# Ground-state boundary between c(2×2) and (2×1) order

**Result.** Adatoms fill half the sites of a square lattice. Nearest neighbours repel with energy $w_1>0$ and second neighbours with energy $w_2>0$. The ground-state energy per site is

$$\frac{E_0}{N}=\min\left(w_2,\ \frac{w_1}{2}\right).$$

The ground state is c(2×2) for $w_2<w_1/2$ and (2×1) for $w_2>w_1/2$.

## Model and conventions

- The lattice has $N=L\times L$ sites $(x,y)$ with integer coordinates, periodic edges, and $L$ even with $L\ge 4$.
- The occupation $n(x,y)$ is 1 for a filled site and 0 for an empty one. Half coverage means $\sum n=N/2$.
- Each pair is counted once. A positive $w$ is a repulsion.
- The adsorption energy of an isolated adatom adds a constant at fixed coverage and is left out.

The energy is

$$E=w_1\sum_{\text{nearest}}n_in_j+w_2\sum_{\text{second}}n_in_j ,$$

where second neighbours sit across the diagonal of a lattice square.

The two candidate patterns are:

- **c(2×2)**, the checkerboard. An adatom has no nearest neighbours and 4 second neighbours. Each pair is shared by two adatoms, so the energy is $2w_2$ per adatom, or $w_2$ per site.
- **(2×1)**, alternate filled and empty lines. An adatom has 2 nearest neighbours along its line and no second neighbours. The energy is $w_1$ per adatom, or $w_1/2$ per site. The name covers both line directions here.

Comparing these two energies ranks the two candidates. A proof must also show that no other half-filled pattern lies lower. Each route below does this by finding a lower bound that one of the candidates reaches.

## Route 1: a bound on each plaquette

### Split the energy

A plaquette is a 2×2 block of neighbouring sites. The periodic lattice has $N$ of them. A nearest-neighbour pair belongs to 2 plaquettes, a second-neighbour pair to 1, and a site to 4. Number the corners 1, 2, 3, 4 going round the plaquette, and assign to it

$$e_P=\frac{w_1}{2}(n_1+n_3)(n_2+n_4)+w_2(n_1n_3+n_2n_4).$$

The first product contains the four sides and the second bracket the two diagonals. Hence $E=\sum_P e_P$.

### Use the coverage

Let $n_P=n_1+n_2+n_3+n_4$. Since each site belongs to 4 plaquettes, half coverage gives

$$\sum_P(n_P-2)=4\cdot\frac N2-2N=0 .$$

Any multiple of $n_P-2$ can therefore be subtracted from every $e_P$ without changing the total. Choose

$$g_P=e_P-\frac{w_1+w_2}{2}\,(n_P-2),\qquad E=\sum_P g_P .$$

The 16 occupations of a plaquette fall into six classes:

| Filled corners | Number of occupations | $e_P$ | $g_P$ |
|---|---|---|---|
| none | 1 | $0$ | $w_1+w_2$ |
| one | 4 | $0$ | $(w_1+w_2)/2$ |
| two, on one side | 4 | $w_1/2$ | $w_1/2$ |
| two, on a diagonal | 2 | $w_2$ | $w_2$ |
| three | 4 | $w_1+w_2$ | $(w_1+w_2)/2$ |
| four | 1 | $2w_1+2w_2$ | $w_1+w_2$ |

The subtraction matters. Before it, empty and singly filled plaquettes have zero energy, and minimising each $e_P$ separately would give the bound $E\ge0$, which neither candidate reaches.

### Read off the bound

Because $w_2>0$,

$$\min\left(w_2,\frac{w_1}{2}\right)\le\frac{w_1}{2}<\frac{w_1+w_2}{2}<w_1+w_2 .$$

The lowest $g_P$ thus belongs to a plaquette with two filled corners. Summing over the $N$ plaquettes gives

$$\frac EN\ge\min\left(w_2,\frac{w_1}{2}\right).$$

The checkerboard reaches the first value and the line pattern the second, so the bound is the ground-state energy.

The plaquette energy $g_P$, in units of $w_1$, is plotted against $w_2/w_1$ for each class of filled corners. The lowest line at each ratio is the ground-state energy per site: it follows the diagonal pair up to $w_2/w_1=1/2$ and the side pair beyond.

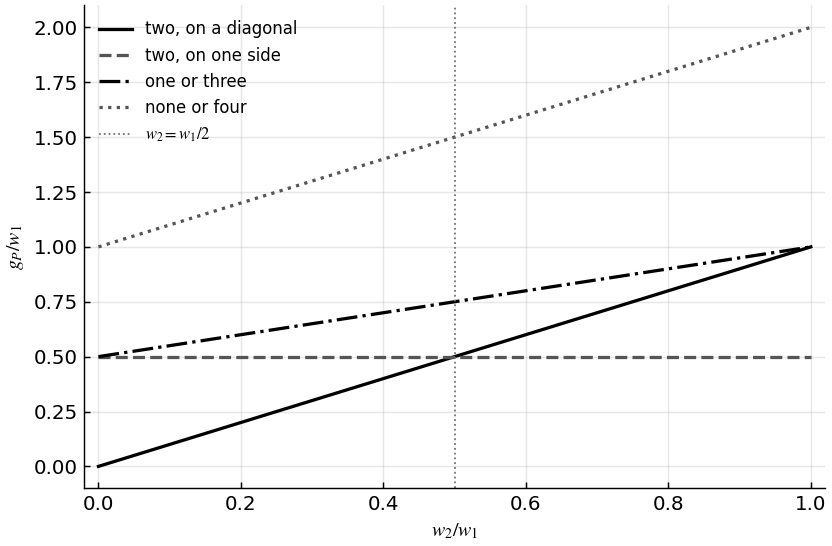

### Find every ground state

A pattern reaches the bound if and only if each of its plaquettes has the lowest $g_P$.

**For $w_2<w_1/2$**, every plaquette must hold a diagonal pair. Then any two nearest neighbours have opposite occupations. One site fixes the whole lattice, and the ground states are the 2 checkerboards.

**For $w_2>w_1/2$**, every plaquette must hold a side pair. A side pair puts one adatom on each diagonal, so

$$n(x+1,y\pm1)=1-n(x,y).$$

Diagonal steps connect all sites with $x+y$ even, and separately all sites with $x+y$ odd. The values $n(0,0)$ and $n(1,0)$ therefore fix the pattern, which leaves 4 choices. Two diagonal steps also give $n(x+2,y)=n(x,y)$ and $n(x,y+2)=n(x,y)$.

- If $n(0,0)\ne n(1,0)$, then $n(0,1)=1-n(1,0)=n(0,0)$, and the filled lines run along $y$.
- If $n(0,0)=n(1,0)$, then $n(0,1)\ne n(0,0)$, and the filled lines run along $x$.

All 4 ground states are (2×1) patterns: two line directions, each with two positions of the filled lines.

## Route 2: a bound in reciprocal space

### Change to signs

Write $n=(1+\sigma)/2$ with $\sigma=+1$ for a filled site and $\sigma=-1$ for an empty one. Half coverage means $\sum\sigma=0$. Each product becomes

$$n_in_j=\frac{1+\sigma_i+\sigma_j+\sigma_i\sigma_j}{4}.$$

There are $2N$ nearest-neighbour pairs and $2N$ second-neighbour pairs. The linear terms sum to zero, which leaves

$$\frac EN=\frac{w_1+w_2}{2}+\frac{1}{4N}\left[w_1\sum_{\text{nearest}}\sigma_i\sigma_j+w_2\sum_{\text{second}}\sigma_i\sigma_j\right].$$

### Diagonalise the pair sums

Define, with $\mathbf r=(x,y)$ and the wavevectors $\mathbf k$ allowed by the periodic edges,

$$\sigma_{\mathbf k}=\frac{1}{\sqrt N}\sum_{\mathbf r}\sigma(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}.$$

For a displacement $\mathbf d$,

$$\sum_{\mathbf r}\sigma(\mathbf r)\sigma(\mathbf r+\mathbf d)=\sum_{\mathbf k}|\sigma_{\mathbf k}|^2\cos(\mathbf k\cdot\mathbf d).$$

The sine part cancels because $|\sigma_{\mathbf k}|=|\sigma_{-\mathbf k}|$ for real $\sigma$. Counting each pair once takes $\mathbf d=(1,0),(0,1)$ for nearest neighbours and $\mathbf d=(1,1),(1,-1)$ for second neighbours. With $c_x=\cos k_x$ and $c_y=\cos k_y$,

$$\frac EN=\frac{w_1+w_2}{2}+\frac{1}{4N}\sum_{\mathbf k}|\sigma_{\mathbf k}|^2V(\mathbf k),\qquad V=w_1(c_x+c_y)+2w_2c_xc_y .$$

The case $\mathbf d=0$ gives the sum rule $\sum_{\mathbf k}|\sigma_{\mathbf k}|^2=\sum_{\mathbf r}\sigma^2=N$. The bracketed pair energy is therefore $N$ times a weighted average of $V$, and

$$\frac EN\ge\frac{w_1+w_2}{2}+\frac{V_{\min}}{4}.$$

### Minimise V

The pair $(c_x,c_y)$ lies in the square $[-1,1]\times[-1,1]$. Since $V$ is linear in each variable separately, it is a weighted average of its corner values:

$$V=\frac{(1+c_x)(1+c_y)}{4}(2w_1+2w_2)+\frac{(1-c_x)(1-c_y)}{4}(-2w_1+2w_2)+\frac{1-c_xc_y}{2}(-2w_2).$$

The three weights are non-negative and add up to 1. The first corner value exceeds the other two, so

$$V_{\min}=\min(-2w_1+2w_2,\ -2w_2).$$

Inserting the two values into the bound gives

$$\frac{w_1+w_2}{2}+\frac{-2w_1+2w_2}{4}=w_2,\qquad \frac{w_1+w_2}{2}-\frac{2w_2}{4}=\frac{w_1}{2}.$$

They are equal when $-2w_1+2w_2=-2w_2$, which is $w_2=w_1/2$.

### Return to real patterns

A wavevector bound is a ground-state energy when a pattern with $\sigma=\pm1$ on every site reaches it.

**For $w_2<w_1/2$**, the minimum lies at $\mathbf k=(\pi,\pi)$ alone. The pattern is $\sigma=a(-1)^{x+y}$ with $a=\pm1$, which gives the 2 checkerboards.

**For $w_2>w_1/2$**, the minimum requires the first two weights to vanish. This selects $\mathbf k=(\pi,0)$ and $(0,\pi)$, so

$$\sigma=a(-1)^x+b(-1)^y .$$

The values of $\sigma$ are $\pm(a+b)$ and $\pm(a-b)$. Setting both squares equal to 1 and subtracting gives $ab=0$. One amplitude is zero and the other is $\pm1$, which gives the same 4 line patterns as Route 1.

## On the boundary line

At $w_2=w_1/2$ the diagonal pair and the side pair have equal $g_P$. A pattern is then a ground state if and only if every plaquette holds two adatoms.

Compare two neighbouring rows, with signs $\sigma(x)$ and $\sigma'(x)$. The condition says that $\sigma(x)+\sigma'(x)$ changes sign at each step in $x$. There are two cases:

1. The sum is zero, and the second row is the first with filled and empty sites exchanged.
2. The sum is $\pm2$, and both rows alternate and are identical.

If some row does not alternate, case 1 applies at every step from row to row, so all columns alternate. Otherwise all rows alternate. Each family contains $2^L$ patterns, and the 2 checkerboards belong to both. The number of ground states is

$$2^L+2^L-2=2^{L+1}-2 .$$

The corresponding entropy per site is below $k_B(L+1)\ln2/L^2$, which tends to zero for large $L$.

The family of alternating rows also links the two phases. Let a fraction $f$ of the neighbouring row pairs be identical and the rest opposite. Identical rows enclose side pairs and opposite rows enclose diagonal pairs, so

$$\frac EN=f\,\frac{w_1}{2}+(1-f)\,w_2 .$$

In c(2×2), shifting a block of complete neighbouring rows by one site along the rows creates a wall of identical rows at each of its two edges. The energy of each wall is $w_1/2-w_2$ per site of wall length, and it vanishes at the boundary.

## A local check: one adatom hops

Let one adatom in a perfect layer move to an adjacent empty site.

- **From c(2×2):** it loses 4 second neighbours and gains 3 nearest neighbours, since the fourth would be the site it left. The change is $\Delta E=3w_1-4w_2$.
- **From (2×1), across the lines:** it loses 2 nearest neighbours and gains 1 nearest and 4 second neighbours. The change is $\Delta E=4w_2-w_1$.

Within the respective stability ranges both changes exceed $w_1$, and at the boundary both equal $w_1$. A single hop therefore costs energy even where the two phases are degenerate.

## Model adlayer: O on Ni(100) with weak second-neighbour repulsion

The fourfold hollow sites of an fcc (100) face form a square lattice. Consider a model oxygen layer that half fills these sites, with assumed repulsions $w_1=$ 200 meV and $w_2=$ 20 meV. Their ratio is $w_2/w_1=$ 0.10, below the boundary value $1/2$, so the model's ground state is c(2×2).

| Quantity | Formula | Value in meV |
|---|---|---|
| c(2×2) energy per site | $w_2$ | 20 |
| (2×1) energy per site | $w_1/2$ | 100 |
| Wall energy per site of length | $w_1/2-w_2$ | 80 |
| One hop out of c(2×2) | $3w_1-4w_2$ | 520 |

At the same $w_1$, the model would change to (2×1) order when $w_2$ passed 100 meV. These values follow from the assumed repulsions and belong to the model.

## What each route assumes

**Both routes** assume a fixed square lattice, at most one adatom per site, half coverage, and periodic edges that fit both patterns. They minimise energy, so the result is a statement about zero temperature.

**Route 1** assumes that every interaction fits inside one plaquette. It does not need the interactions to be pairwise. Suppose each group of three adatoms in a plaquette adds an energy $t\ge0$. The entries for three and four filled corners rise by $t$ and $4t$, the other entries stay, and the boundary remains at $w_2=w_1/2$.

**Route 2** assumes pair interactions that depend on the displacement alone, and a minimising set of wavevectors from which a pattern of signs $\pm1$ can be built. It does not need the pairs to fit inside a plaquette. For $L\ge 6$, let adatoms two sites apart along a row or column interact with energy $w_3$. This adds $w_3/2$ to the constant in $E/N$ and

$$2w_3(c_x^2+c_y^2-1)$$

to $V$. For an attraction, $w_3<0$, the added term is lowest at the corners of the square, where the earlier minimum already lies. Both phases shift by $w_3$ per site, and the boundary stays in place. For $w_3>0$ the added term is highest at the corners, and this argument no longer identifies the ground state.

**The sign of $w_2$** can be relaxed on the c(2×2) side. For $w_1>0$ and $w_2<w_1/2$, the other entries $g_P$ in the plaquette table exceed $w_2$ by $w_1$, $(w_1-w_2)/2$ or $w_1/2-w_2$. All three are positive even when $w_2$ is zero or negative, so c(2×2) remains the ground state for attractive second neighbours.